Dear colleague,

The first calculation below is **wrong**. It finds the valley populations of a diamond model in a field along [100] after labelling the valleys with the light mass along the field as the cool ones. The premises that follow hold for both the attempt and its repair.

**Premises**

Take six equivalent parabolic valleys on the cubic axes, with assumed longitudinal and transverse masses $m_l$ = 1.5 $m_e$ and $m_t$ = 0.3 $m_e$, so that $\kappa=m_l/m_t$ = 5.0. A field $F$ along [100] acts on the mass $m_l$ in the two axial valleys, which together hold $N_\parallel$ electrons, and on $m_t$ in the four transverse valleys, which hold $N_\perp$. Each valley is nondegenerate and Maxwellian at its own temperature $T_e$. The lattice is at $T_L$ = 80 K, the cool valleys at $T_c$ = 100 K and the hot ones at $T_h$ = 250 K. All numbers below belong to this model.

An f-type phonon, of assumed energy $\hbar\omega$ = 110 meV and occupation $N=1/(e^{\hbar\omega/kT_L}-1)$, carries an electron to any of the four valleys on the other two axes. For a constant matrix element, the golden rule gives the rate from kinetic energy $\varepsilon$ into one such valley as

$$W(\varepsilon)=C\left[N\sqrt{\varepsilon+\hbar\omega}+(N+1)\sqrt{\varepsilon-\hbar\omega}\right],$$

with the emission term absent for $\varepsilon<\hbar\omega$. Call its Maxwellian average $R(T_e)$, and put $\rho=R(T_h)/R(T_c)$.

Scattering within a valley gives a constant momentum relaxation time $\tau$ and an energy loss per electron $P(T_e)$, which vanishes at $T_L$ and increases with $T_e$. Both are common to all valleys. I take $C$ small enough to leave transfer out of the momentum and energy balances.

**The wrong attempt**

An axial valley has four transverse partners and a transverse valley has two axial partners. Hence $\dot N_\parallel=2R(T_\perp)N_\perp-4R(T_\parallel)N_\parallel$, and in the steady state

$$\frac{N_\parallel}{N_\perp}=\frac{R(T_\perp)}{2R(T_\parallel)}.\tag{1}$$

With $f=N_\parallel/(N_\parallel+N_\perp)$ and elementary charge $q$, the mean mobility is $\mu=q\tau[f/m_l+(1-f)/m_t]$. At low field the temperatures coincide, so $f=1/3$; relative to that mobility $\mu_0$,

$$\frac{\mu}{\mu_0}=\frac{3[f+\kappa(1-f)]}{1+2\kappa}.\tag{2}$$

Now argue, wrongly, that light electrons are mobile, shed their energy quickly and stay cool:

$$T_\perp=T_c,\qquad T_\parallel=T_h\qquad\text{(wrong)}.\tag{3}$$

Equation (1) then gives $N_\parallel/N_\perp=1/(2\rho)$, which is 2.29 × 10⁻⁴ with the rate evaluated in Eq. (5) below. The electrons collect in the transverse valleys, and Eq. (2) gives the wrong answer $\mu/\mu_0$ = 1.36.

**The symptom**

The attempt tells you to expect a drift velocity above the extrapolated low-field line, with the fastest electrons also the coldest. Test this against the energy balance. An electron of mass $m$ along the field drifts at speed $q\tau F/m$ and absorbs $qF$ times that speed as power, so

$$P(T_e)=\frac{q^2\tau F^2}{m}.\tag{4}$$

The attempt therefore needs $P(T_c)/P(T_h)=\kappa>1$. The colder electrons would have to give more power to the lattice than the hotter ones, which contradicts the increase of $P$ with $T_e$.

**The faulty line**

The fault is line (3). The mass along the field enters the gain in Eq. (4), while the loss function is the same in every valley: a light mass means stronger heating. A check at equal temperatures misses the slip, because both labellings then give $N_\parallel/N_\perp=1/2$.

**The mended derivation**

By Eq. (4), the two heavy axial valleys are cool and the four light transverse valleys are hot. Thus $T_\parallel=T_c$ and $T_\perp=T_h$, and the cool and hot populations are $N_c=N_\parallel$ and $N_h=N_\perp$.

With $x=\varepsilon/kT_e$ and $y=\hbar\omega/kT_e$, the mean rate is

$$R(T_e)=\frac{2}{\sqrt\pi}\int_0^\infty\sqrt{x}\,e^{-x}\,W(kT_ex)\,dx.$$

For absorption, substitute $x=y(t-1)/2$ and use the modified Bessel function $K_1(z)=z\int_1^\infty\sqrt{t^2-1}\,e^{-zt}dt$:

$$\int_0^\infty\sqrt{x(x+y)}\,e^{-x}dx=\frac y2\,e^{y/2}K_1(y/2).$$

For emission, the shift $x\to x+y$ gives the same integral times $e^{-y}$. Adding the two,

$$R(T_e)=\frac{C\hbar\omega}{\sqrt{\pi kT_e}}\,K_1(y/2)\left[Ne^{y/2}+(N+1)e^{-y/2}\right],\tag{5}$$

and Eq. (1) becomes

$$\boxed{\frac{N_c}{N_h}=\frac{R(T_h)}{2R(T_c)}=\frac\rho2},$$

from which $C$ cancels. Since $W$ increases with energy, the integral for $R$ increases with $T_e$, so $\rho>1$. Hence $f>1/3$, and Eq. (2) gives $\mu<\mu_0$: the electrons collect in the heavy valleys and the mobility falls.

**The size of the error**

In your setting $N$ = 1.18 × 10⁻⁷, and $y$ is 12.8 in the cool valleys and 5.11 in the hot ones. Equation (5) gives $\rho$ = 2180.

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Number of cool valleys | 4 | 2 |
| Cool-to-hot population ratio | 4370 | 1090 |
| $N_\parallel/N_\perp$ | 2.29 × 10⁻⁴ | 1090 |
| Axial fraction $f$ | 2.29 × 10⁻⁴ | 0.9991 |
| $\mu/\mu_0$ | 1.36 | 0.274 |

The cool-to-hot ratio is too large by a factor of 4, being $2\rho$ instead of $\rho/2$. The axial-to-transverse ratio is too small by $\rho^2$ = 4.77 × 10⁶. The drift velocity you would predict at a given field is too large by a factor of 4.98, close to $\kappa$, because the attempt puts nearly all the electrons in the light valleys when they belong in the heavy ones.

Inserting the populations from each labelling into Eq. (2) gives the two mobilities plotted against $T_h$, with $T_c$ = 100 K, $T_L$ = 80 K, $\hbar\omega$ = 110 meV and $\kappa$ = 5.0 held fixed. Both equal $\mu_0$ at $T_h=T_c$, which is why a check at equal temperatures misses the slip. As $T_h$ rises, the mended mobility falls towards the heavy-valley limit $\mu/\mu_0=3/(1+2\kappa)$ = 0.273, while the wrong one climbs towards the light-valley limit, $\kappa$ times as large.

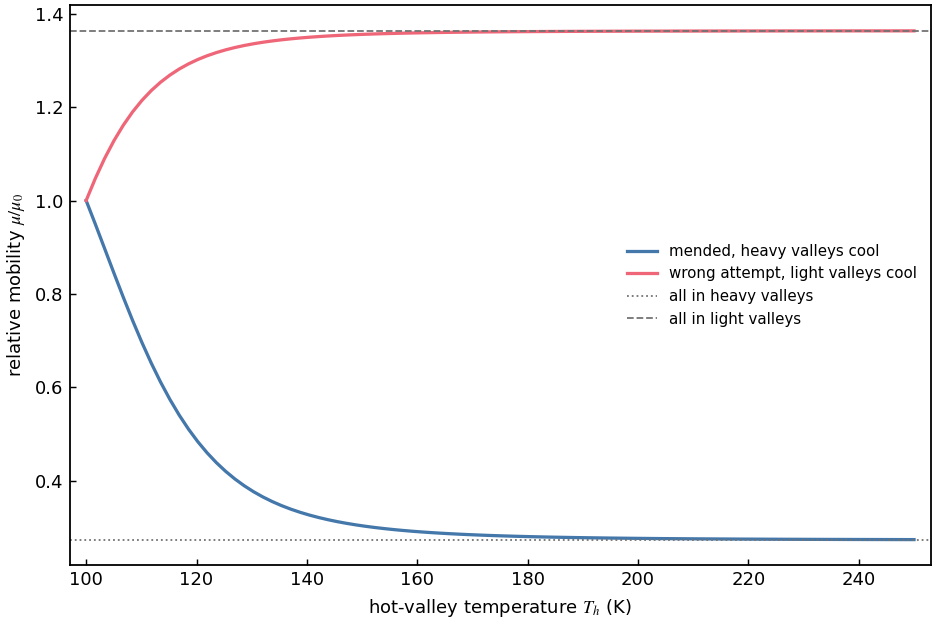

